Parallel-mode resonance of a non-Kramers doublet: limits and scaling

1. Model and dimensional analysis

I take an integer spin S with the Hamiltonian

H = D[Sz² − S(S+1)/3] + E(Sx² − Sy²) + (a/6)[Sx⁴ + Sy⁴ + Sz⁴ − S(S+1)(3S² + 3S − 1)/5] + bz Sz + b⊥ Sx.

The spin operators are dimensionless, D, E and a are energies, and x, y, z are the cube edges of the host. The static field B lies in the xz plane at an angle θ from z, with 0 ≤ θ ≤ π/2, so that bz = gz μB B cosθ and b⊥ = g⊥ μB B sinθ. A linearly polarised field of amplitude B₁ and frequency ν drives the spin. By parallel mode I mean that B₁ is parallel to B.

For numbers I use a model of Cr²⁺ in ZnSe: S = 2, with the assumed values D/hc = −2.5 cm⁻¹, a/hc = 0.03 cm⁻¹ and gz = g⊥ = 2. Unless I say otherwise, E = 0, θ = 0 and ν = 9.4 GHz. All numerical results belong to this model.

H is linear in its five energies, so a resonance field must have the form

Br = (hν/gz μB) f(D/hν, E/D, a/D, θ, g⊥/gz).

Multiplying D, E, a and ν by a common factor multiplies Br by that factor and leaves the spin matrix elements unchanged. With Δ the zero-field splitting of a doublet, γ its energy half-width and T the temperature, I organise the limits by five ratios:

r = Δ/hν,  γ/Δ,  η = E/D,  κ = b⊥/(3|D|),  u = hν/(2kT).

2. Zero-field splittings

For m > 0 I define |m±⟩ = (|m⟩ ± |−m⟩)/√2. The signed splitting δ is the energy of the level that derives from |m+⟩ minus that of |m−⟩, and Δ = |δ|.

For S = 1 each Si⁴ equals Si², so the cubic term vanishes. The rhombic term (E/2)(S₊² + S₋²) connects |1⟩ and |−1⟩ with the element E, giving Δ = 2|E|.

For S = 2 the diagonal elements in this basis are

|2+⟩:  2D + 3a/5
|2−⟩:  2D − 2a/5
|1±⟩:  −D − 2a/5 ± 3E
|0⟩:  −2D + 3a/5

and the one off-diagonal element, 2√3 E, connects |2+⟩ with |0⟩. The ±1 doublet therefore has Δ = 6|E|, independent of a. Diagonalising the remaining 2 × 2 block gives, for the ±2 doublet,

δ₂ = a + 2D[√(1 + 3η²) − 1] = a + 3E²/D − 9E⁴/(4D³) + …  (1)

The cubic and rhombic contributions add with their signs, so to leading order Δ = |a + 3E²/D|.

3. Resonance condition and selection rule

I assume that |E|, |a|, bz and b⊥ are small compared with |D| and project H onto the pair |m⟩, |−m⟩. There Sz becomes mσz, with σx and σz the Pauli matrices, while Sx and Sy become zero because they change m by one. Apart from a constant,

Hd = (δ/2)σx + m bz σz.

The level gap is W = √(Δ² + 4m²bz²), and W = hν gives

(hν)² = (2m gz μB B cosθ)² + Δ².  (2)

In this projection only the component B₁z along the axis of the centre drives the doublet. For b⊥ = 0 the rule holds for any E and a. H then commutes with the rotation by π about z, both members of a doublet have the same eigenvalue (−1)^m of that rotation, and Sx and Sy change sign under it.

Hd describes a pseudospin in an effective field with components δ and 2m bz along its x and z axes. The part of σz perpendicular to that field has magnitude Δ/W, and this part connects the two eigenstates. At resonance the line strength is

P = |⟨upper|Sz|lower⟩|² = m²(Δ/hν)² = m²r².  (3)

In parallel mode B₁z = B₁ cosθ. For a weak, nonsaturating drive and a narrow line shape L of unit area in energy, the golden rule gives the rate

Γ = (π/2ħ)(m gz μB B₁ cosθ)² (Δ/W)² L(hν − W).  (4)

4. Small and large splitting

Solving (2) for θ < π/2 gives

Br = B₀√(1 − r²),  B₀ = hν/(2m gz μB cosθ).

For r ≪ 1 I find Br = B₀(1 − r²/2 + …). The line lies near the effective g value 2m gz cosθ, and its fractional displacement from B₀ is P/(2m²) to leading order. Displacement and strength thus vanish together as Δ → 0.

Near the edge r = 1 I put s = 1 − r and find Br = B₀√(2s)(1 − s/4 + …), while P approaches m². For r > 1, equation (2) has no real solution. The two regimes meet where the Zeeman term equals Δ, at r = 1/√2. For the model's ±2 doublet the edge is at 0.899 GHz and the crossover at 1.27 GHz.

At fixed frequency,

∂Br/∂Δ = −r/[2m gz μB cosθ √(1 − r²)].

A small spread of Δ therefore produces a field width that falls as 1/ν for r ≪ 1 and grows as (2s)^(−1/2) towards the edge.

5. Field-swept area and the rounding of the edge

Let n be the population difference of the two levels, held at its resonance value across the line. The absorbed power per centre is hν nΓ. I integrate it over B using the variable ε = 2m bz, for which dW/dε = √(1 − r²) at resonance. The area is

A = (π²/2) ν n m gz μB B₁² cosθ · F,  (5)

F = ∫₀^∞ (Δ/W)² L(hν − W) dε → r²/√(1 − r²),

where the arrow denotes the limit of zero linewidth. The expansions are F = r²(1 + r²/2 + …) for small r and F = (2s)^(−1/2)(1 − 7s/4 + …) near the edge.

With E = 0 and θ = 0 the ±2 pair is uncoupled from the other three states, so the projection introduces no error in the following values.

ν (GHz)  |  r  |  Br (mT)  |  P  |  F
1  |  0.899  |  3.90  |  3.24  |  1.85
3  |  0.300  |  25.6  |  0.360  |  0.0942
9.4  |  0.0957  |  83.6  |  0.0366  |  0.00920
35  |  0.0257  |  312  |  0.00264  |  6.61 × 10⁻⁴

A finite width removes the divergence of F at r = 1. I take a Lorentzian L of half-width γ and a detuning d = hν − Δ, with both γ and |d| small compared with Δ. Then W ≈ Δ + ε²/(2Δ) and Δ/W ≈ 1. Substituting w = ε²/(2Δ),

F ≈ √(Δ/2) ∫₀^∞ w^(−1/2) (γ/π)/[(w − d)² + γ²] dw = √(Δ/2) Re[(d + iγ)^(−1/2)].

For d ≫ γ this returns (2s)^(−1/2), so the crossover lies at s ≈ γ/Δ. Writing φ for the argument of d + iγ, I have F² = (Δ/4γ) sinφ (1 + cosφ), which peaks at φ = π/3. Hence

Fmax = [3√3 Δ/(16γ)]^(1/2) at d = γ/√3.

An assumed γ/h = 10 MHz gives the leading-order value Fmax = 5.4.

The area factor F passes through a rounded maximum near d = γ/√3, joins the zero-linewidth curve for d ≫ γ and falls as r² far above the edge. The figure shows the full integral and its three approximations against the detuning for the ±2 doublet at E = 0 and θ = 0, with Δ/h = 0.899 GHz and γ/h = 10 MHz. The edge approximation follows the maximum but overestimates F once d is no longer small compared with Δ.

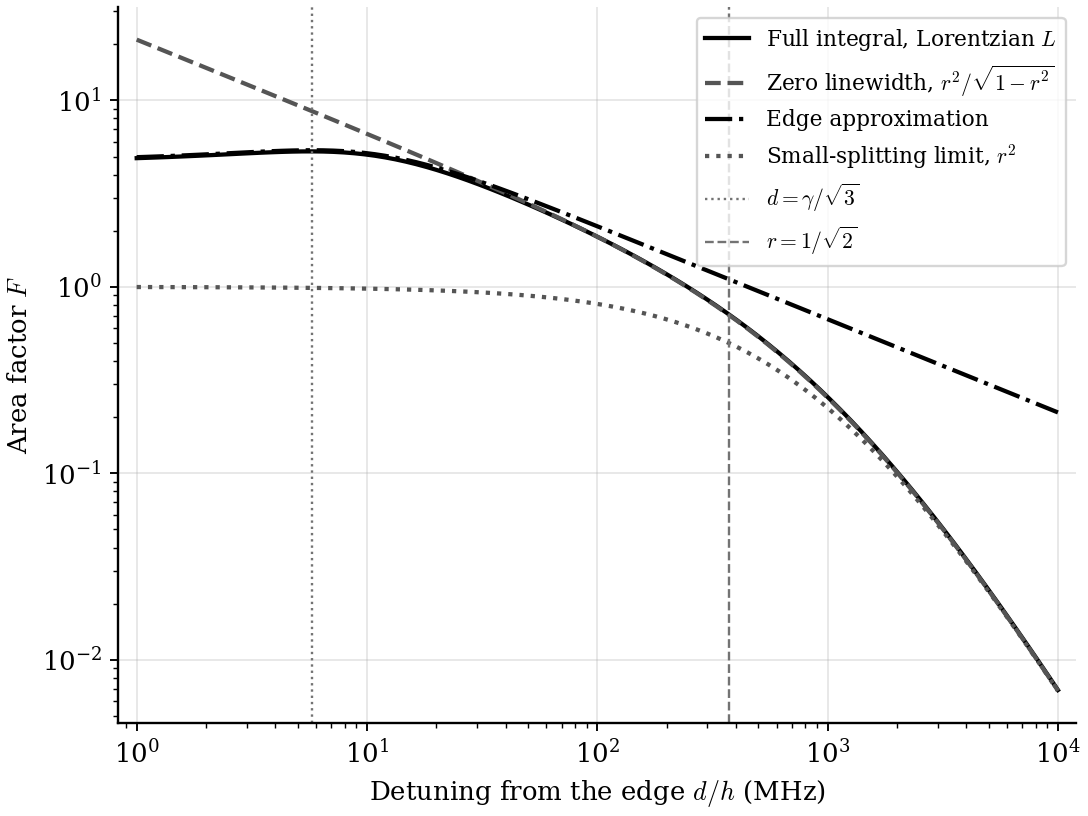

6. Rhombic against cubic splitting

For the ±2 doublet, (1) and (3) give two regimes within |η| ≪ 1:

3E² ≪ |aD|:  P = (2a/hν)² [1 + 6E²/(aD) + …]
3E² ≫ |aD|:  P ≈ 36E⁴/(D hν)²

They cross at |E| = √(|aD|/3). The ±1 doublet has P = (6E/hν)², so at a common frequency it overtakes the ±2 doublet in strength at |E| = |a|/3, to leading order in a/D.

The rhombic term also changes the Zeeman slope. It mixes |2+⟩ with |0⟩ through an angle χ given by tan 2χ = √3 η. Since Sz takes |2−⟩ into 2|2+⟩, the factor m = 2 in (2) to (5) becomes

2cosχ = 2(1 − 3η²/8 + …).

To find the E that produces a given splitting I invert (1):

E² = (δ₂ − a)(δ₂ − a + 4D)/12,

valid when δ₂ − a has the sign of D. In the model a and D have opposite signs. As |E| grows, δ₂ therefore passes through zero, where the projected doublet loses its line strength, and then reaches −hν, where the line leaves the spectrum through B = 0.

I convert E into a stress by assuming E = G(exx − eyy), with e the strain tensor and an assumed G/hc = 100 cm⁻¹, holding D, a and the axis of the centre fixed. A uniaxial stress p along x in a cubic crystal gives exx − eyy = p/(C₁₁ − C₁₂). For ZnSe I use the compiled values C₁₁ = 85.9 GPa and C₁₂ = 50.6 GPa (Oses 2018). At 9.4 GHz the model has this sequence:

Event  |  magnitude of E/hc (cm⁻¹)  |  magnitude of p (MPa)
Equal strengths of the two doublets  |  0.0100  |  3.53
±1 doublet reaches its edge, 6|E| = hν  |  0.0523  |  18.4
±2 splitting passes through zero  |  0.158  |  55.9
±2 doublet reaches its edge  |  0.544  |  192

7. Tilting the field

In the projected doublet Br scales as 1/cosθ and, at fixed n, A scales as cosθ. To find the leading correction I take the ±2 doublet at E = 0. Its levels lie at w₀ ± W/2, with w₀ = 2D + a/10, and have ⟨σz⟩ = ±4bz/W.

The term b⊥Sx connects |2⟩ to |1⟩ and |−2⟩ to |−1⟩ with the element b⊥. Within the ±1 pair the unperturbed Hamiltonian is −D − 2a/5 + bz σz. The second-order shifts of the two levels are therefore

b⊥² ⟨(3D + a/2 ± W/2 − bz σz)⁻¹⟩.

I expand the inverse in powers of 1/D. The leading term b⊥²/(3D) is common to both levels, and the next changes the gap by

−κ²(W − 8bz²/W) = −(κ²/2)(1 + r²)hν.

Dividing by B dW/dB = (1 − r²)hν gives the corrected resonance field,

Br = B₀√(1 − r²) [1 + (κ²/2)(1 + r²)/(1 − r²) + …],

with κ = (g⊥/gz) tanθ · hν√(1 − r²)/(12|D|) evaluated at the uncorrected field. At θ = 60° the model has an uncorrected field of 167 mT and a relative correction of 1.7 × 10⁻⁴. The expansion parameter κ reaches one at 0.60° from the perpendicular orientation, so the derivation of the 1/cosθ law requires a larger angular distance than this.

At θ = π/2 the Hamiltonian separates into the blocks {|2+⟩, |1+⟩, |0⟩} and {|2−⟩, |1−⟩}. The second-order shifts of |2+⟩ and |2−⟩ are b⊥²/(3D + a) and b⊥²/(3D). The first block also contains the element √3 b⊥ between |1+⟩ and |0⟩, which adds 3b⊥⁴/[(3D)²·4D] in fourth order. For |a| and b⊥ small compared with |D|,

δ₂ ≈ a(1 − κ²) + b⊥⁴/(12D³).

The quartic correction overtakes the quadratic one at b⊥² = 4|aD|/3, which is 339 mT in the model. A parallel-mode drive is now proportional to Sx and stays within each block, so it cannot connect the two members of the doublet.

8. Temperature

For D < 0, E = 0 and θ = 0, the Boltzmann populations of the five levels give, for the ±2 doublet at resonance,

n = 2 sinh u/Z,

Z = 2cosh u + 2cosh(bz/kT) exp[−(3|D| − a/2)/kT] + exp[−(4|D| + a/2)/kT].

For kT ≪ 3|D| the first term dominates and n ≈ tanh u. The leading relative correction, from the ±1 pair, is −[cosh(bz/kT)/cosh u] exp[−(3|D| − a/2)/kT].

For kT ≫ |D| and u ≪ 1 I use the fact that H is traceless: its partition function is 5 up to terms of order 1/T², and the doublet carries the factor exp(−w₀/kT). With hν ≪ |D| there are thus three regimes:

kT ≪ hν:  n ≈ 1 − 2exp(−hν/kT)
hν ≪ kT ≪ 3|D|:  n ≈ (hν/2kT)(1 − u²/3)
kT ≫ |D|:  n ≈ (hν/5kT)(1 − w₀/kT)

In the model the crossovers lie at hν/2k = 0.226 K and 3|D|/k = 10.8 K. At 4 K the full expression gives n = 0.0521, against tanh u = 0.0563 for an isolated doublet.

Finally I insert n = tanh u and F ≈ r² into (5). For r ≪ 1 and kT ≪ 3|D|, at fixed B₁,

A ∝ Δ² tanh(hν/2kT)/ν.

For hν ≪ 2kT the photon energy and the population difference each supply one power of ν and cancel the 1/ν² of the line strength, so the area is independent of frequency and proportional to Δ²/T. For hν ≫ 2kT the population difference saturates and the area falls as Δ²/ν.